\section*{Problem}

A plated copper film is modelled as a matrix of grains with mean radius $r(t)$ that contains one special grain of radius $R(t)$. The boundary of the special grain differs from the matrix boundaries in mobility and in energy. Find the range of the size ratio $R/r$ in which the special grain gains on the matrix, find the condition for this range to exist, and show that a grain which starts inside the range gains on the matrix at all later times. Evaluate the result for a mobility ratio of 3 and equal boundary energies.

\section*{Premises and conventions}

The matrix boundaries have energy $\gamma>0$ per unit area and mobility $M>0$, defined as velocity per unit driving pressure. The boundary of the special grain has mobility $mM$ and energy $g\gamma$, with $m>0$ and $g>0$. All four quantities are constant in time. The growth laws are
\begin{equation}
\frac{dr}{dt}=\frac{M\gamma}{4r},
\label{matrix}
\end{equation}
\begin{equation}
\frac{dR}{dt}=mM\gamma\left(\frac{1}{r}-\frac{g}{R}\right).
\label{special}
\end{equation}
The numerical factors in these two laws, including the geometrical factors that relate curvature to radius, are part of the premises. In the second law the term $1/r$ is the driving term supplied by the matrix boundaries, and $-g/R$ is the capillary term of the special grain's own boundary. The special grain does not alter the growth law of the matrix. The laws hold for all $t\ge 0$, or until $R$ reaches zero, and neither radius is limited by the film surfaces. The initial radii are $r_0$ and $R_0$.

Growth of the special grain is called abnormal here when the ratio
\begin{equation}
x=\frac{R}{r}
\end{equation}
increases. It is called persistent when $x$ increases at every later time.

\section*{Solution}

\subsection*{(a) Equation for the size ratio}

The quotient rule gives
\begin{equation}
\frac{dx}{dt}=\frac{1}{r}\frac{dR}{dt}-\frac{R}{r^2}\frac{dr}{dt}.
\end{equation}
Insert (\ref{special}) in the first term and (\ref{matrix}) in the second, and write $R=xr$:
\begin{equation}
\frac{dx}{dt}=\frac{mM\gamma}{r^2}\left(1-\frac{g}{x}\right)-\frac{M\gamma}{4r^2}\,x .
\end{equation}
Taking out the common factor $M\gamma/(4r^2)$ leaves
\begin{equation}
\frac{dx}{dt}=\frac{M\gamma}{4r^2}\,F(x),\qquad F(x)=4m-x-\frac{4mg}{x}.
\label{rate}
\end{equation}
The prefactor is positive, so the sign of $dx/dt$ is the sign of $F(x)$. The time and the absolute grain size do not enter this sign. The term $-x$ comes from the growth of the matrix, and the term $-4mg/x$ comes from the capillarity of the special grain.

\subsection*{(b) The window and its condition}

Since $x>0$, the functions $F(x)$ and $xF(x)$ have the same sign. Completing the square gives
\begin{equation}
xF(x)=-x^2+4mx-4mg=4m(m-g)-(x-2m)^2 .
\label{square}
\end{equation}
Three cases follow.

\begin{itemize}
\item If $m<g$, the first term on the right is negative and the second is not positive. Hence $F(x)<0$ for every $x>0$, and the ratio decreases at every size.
\item If $m=g$, then $xF(x)=-(x-2m)^2$. The ratio is stationary at $x=2m$ and decreases at every other size. It increases nowhere.
\item If $m>g$, then $F(x)>0$ is equivalent to $(x-2m)^2<4m(m-g)$.
\end{itemize}

Taking the square root in the third case gives the window
\begin{equation}
x_-<x<x_+,\qquad x_\pm=2m\pm2\sqrt{m^2-mg}.
\label{window}
\end{equation}
Because $mg>0$, the square root is smaller than $m$. Both edges are therefore positive and represent possible size ratios. Thus $R/r$ increases if and only if $m>g$ and $R/r$ lies strictly between $x_-$ and $x_+$.

The case $m=g=1$ describes a grain whose boundary is identical to the matrix boundaries. It belongs to the second case, so such a grain cannot increase its size ratio, whatever its initial size.

\subsection*{(c) Position of the edges}

For $m>g$ the factorised form of (\ref{square}) is
\begin{equation}
xF(x)=(x-x_-)(x_+-x).
\label{factors}
\end{equation}
Comparing coefficients gives
\begin{equation}
x_-+x_+=4m,\qquad x_-x_+=4mg .
\end{equation}
Dividing the product by $x_+=2m\left(1+\sqrt{1-g/m}\right)$ gives a second form of the lower edge,
\begin{equation}
x_-=\frac{2g}{1+\sqrt{1-g/m}} .
\label{lower}
\end{equation}
The square root in the denominator lies between 0 and 1, and so
\begin{equation}
g<x_-<2g,\qquad 2m<x_+<4m .
\end{equation}
At fixed $g$, a larger $m$ lowers $x_-$ towards $g$ and raises $x_+$. A higher mobility therefore widens the window at both ends.

Law (\ref{special}) shows that $R$ itself increases when $x>g$. Since $x_->g$, the special grain grows in absolute size throughout the window. For $g<x<x_-$ it also grows in absolute size, but its ratio to the matrix falls. Growth of $R$ alone is therefore not sufficient for abnormal growth.

The fastest gain per relative growth of the matrix also follows from $F$. The inequality between the arithmetic and geometric means gives $x+4mg/x\ge4\sqrt{mg}$, with equality at $x=2\sqrt{mg}$. Hence
\begin{equation}
F_{\max}=4\left(m-\sqrt{mg}\right)=4\sqrt{m}\left(\sqrt{m}-\sqrt{g}\right).
\end{equation}
This maximum is positive exactly when $m>g$, which confirms the condition found in (b).

\subsection*{(d) Persistence inside the window}

Measure the progress of matrix growth by
\begin{equation}
s=\ln\frac{r}{r_0},\qquad \frac{ds}{dt}=\frac{1}{r}\frac{dr}{dt}=\frac{M\gamma}{4r^2}.
\end{equation}
Dividing (\ref{rate}) by $ds/dt$ and using (\ref{factors}) gives
\begin{equation}
\frac{dx}{ds}=F(x)=\frac{(x-x_-)(x_+-x)}{x}.
\label{flow}
\end{equation}
Let the initial ratio $x_0=R_0/r_0$ lie inside the window. As long as $x$ remains there, $F(x)$ is positive and the variables can be separated:
\begin{equation}
s=\int_{x_0}^{x}\frac{\xi\,d\xi}{(\xi-x_-)(x_+-\xi)} .
\end{equation}
The partial fractions are
\begin{equation}
\frac{\xi}{(\xi-x_-)(x_+-\xi)}=\frac{1}{x_+-x_-}\left(\frac{x_-}{\xi-x_-}+\frac{x_+}{x_+-\xi}\right),
\end{equation}
because $x_-(x_+-\xi)+x_+(\xi-x_-)=\xi(x_+-x_-)$. Integration yields
\begin{equation}
s=\frac{1}{x_+-x_-}\left[x_-\ln\frac{x-x_-}{x_0-x_-}+x_+\ln\frac{x_+-x_0}{x_+-x}\right].
\end{equation}
Exponentiation gives the matrix radius at which the ratio has reached the value $x$:
\begin{equation}
\frac{r}{r_0}=\left(\frac{x-x_-}{x_0-x_-}\right)^{x_-/(x_+-x_-)}\left(\frac{x_+-x_0}{x_+-x}\right)^{x_+/(x_+-x_-)} .
\label{path}
\end{equation}
The right-hand side rises continuously from 1 at $x=x_0$ and diverges as $x\to x_+$. Each finite $r\ge r_0$ therefore corresponds to one ratio $x$ with $x_0\le x<x_+$.

It remains to show that the matrix radius grows without bound. Law (\ref{matrix}) is equivalent to $d(r^2)/dt=M\gamma/2$, so
\begin{equation}
r^2=r_0^2+\frac{M\gamma t}{2}.
\label{time}
\end{equation}
Hence $r\to\infty$ as $t\to\infty$. The ratio increases at every finite time and approaches $x_+$ without reaching it. This proves persistence. The gain is nevertheless bounded: $R/r$ never exceeds $x_+$ on such a path, although $R$ itself grows without bound.

\subsection*{(e) Starting points outside the window}

Let $m>g$.

If $x_0=x_-$ or $x_0=x_+$, then $F(x_0)=0$ and the ratio stays constant.

If $x_0>x_+$, then $F<0$ and the ratio falls. The matrix growth needed to reach a value $x$ between $x_+$ and $x_0$ is
\begin{equation}
s=\int_x^{x_0}\frac{\xi\,d\xi}{(\xi-x_-)(\xi-x_+)} .
\end{equation}
This integral diverges logarithmically as $x\to x_+$. The ratio approaches $x_+$ from above and does not enter the window.

If $0<x_0<x_-$, then $F<0$ and the ratio falls to zero at
\begin{equation}
s_{\mathrm{end}}=\int_0^{x_0}\frac{\xi\,d\xi}{(x_--\xi)(x_+-\xi)} .
\end{equation}
Both factors in the denominator are bounded away from zero on the interval of integration, so $s_{\mathrm{end}}$ is finite. By (\ref{time}) the corresponding time is finite too, and the matrix consumes the special grain.

The lower edge thus separates grains that are consumed from grains that survive. The upper edge is the limiting ratio of every grain that starts above $x_-$.

\subsection*{(f) Numerical illustration}

Take a model copper film with an assumed mobility ratio $m=3$ and an assumed energy ratio $g=1$. The initial radii are $r_0=50$ nm for the matrix and $R_0=100$ nm for the special grain. Since $m>g$, the window exists. Equation (\ref{window}) gives
\begin{equation}
x_-=6-2\sqrt{6}=1.101,\qquad x_+=6+2\sqrt{6}=10.90.
\end{equation}
At the initial matrix radius these ratios correspond to special-grain radii of 55.1 nm and 545 nm. The initial ratio $x_0=2$ lies between the edges, so the abnormal growth is persistent.

The size ratio $x=R/r$ is varied in the figure at the fixed energy ratio $g=1$, and the curve gives the mobility ratio $m=x^2/[4(x-g)]$ at which $F(x)=0$. Above the curve the special grain gains on the matrix, and below it the ratio falls. The horizontal line $m=3$ lies above the curve only between $x_-$ and $x_+$, and this window narrows to the single ratio $x=2g$ as $m$ is lowered to $g$.

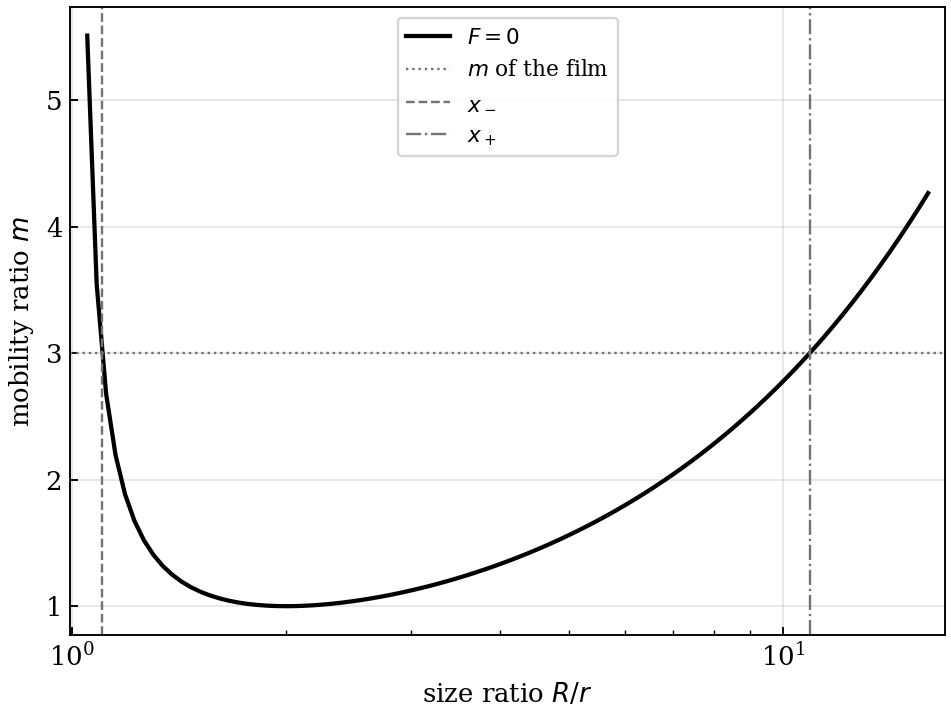

To find the state at which the ratio has risen to $x=5$, insert this value in (\ref{path}):
\begin{equation}
\frac{r}{r_0}=1.86,\qquad r=93.2\ \mathrm{nm},\qquad R=xr=466\ \mathrm{nm}.
\end{equation}
While the matrix radius grows by a factor of 1.86, the special grain's radius grows by a factor of 4.66. From (\ref{time}) the elapsed time is
\begin{equation}
t=\frac{2r_0^2}{M\gamma}\left[\left(\frac{r}{r_0}\right)^2-1\right]=4.94\,\frac{r_0^2}{M\gamma}.
\end{equation}
In this model the special grain continues to gain on the matrix after that time, and $R/r$ tends to 10.90.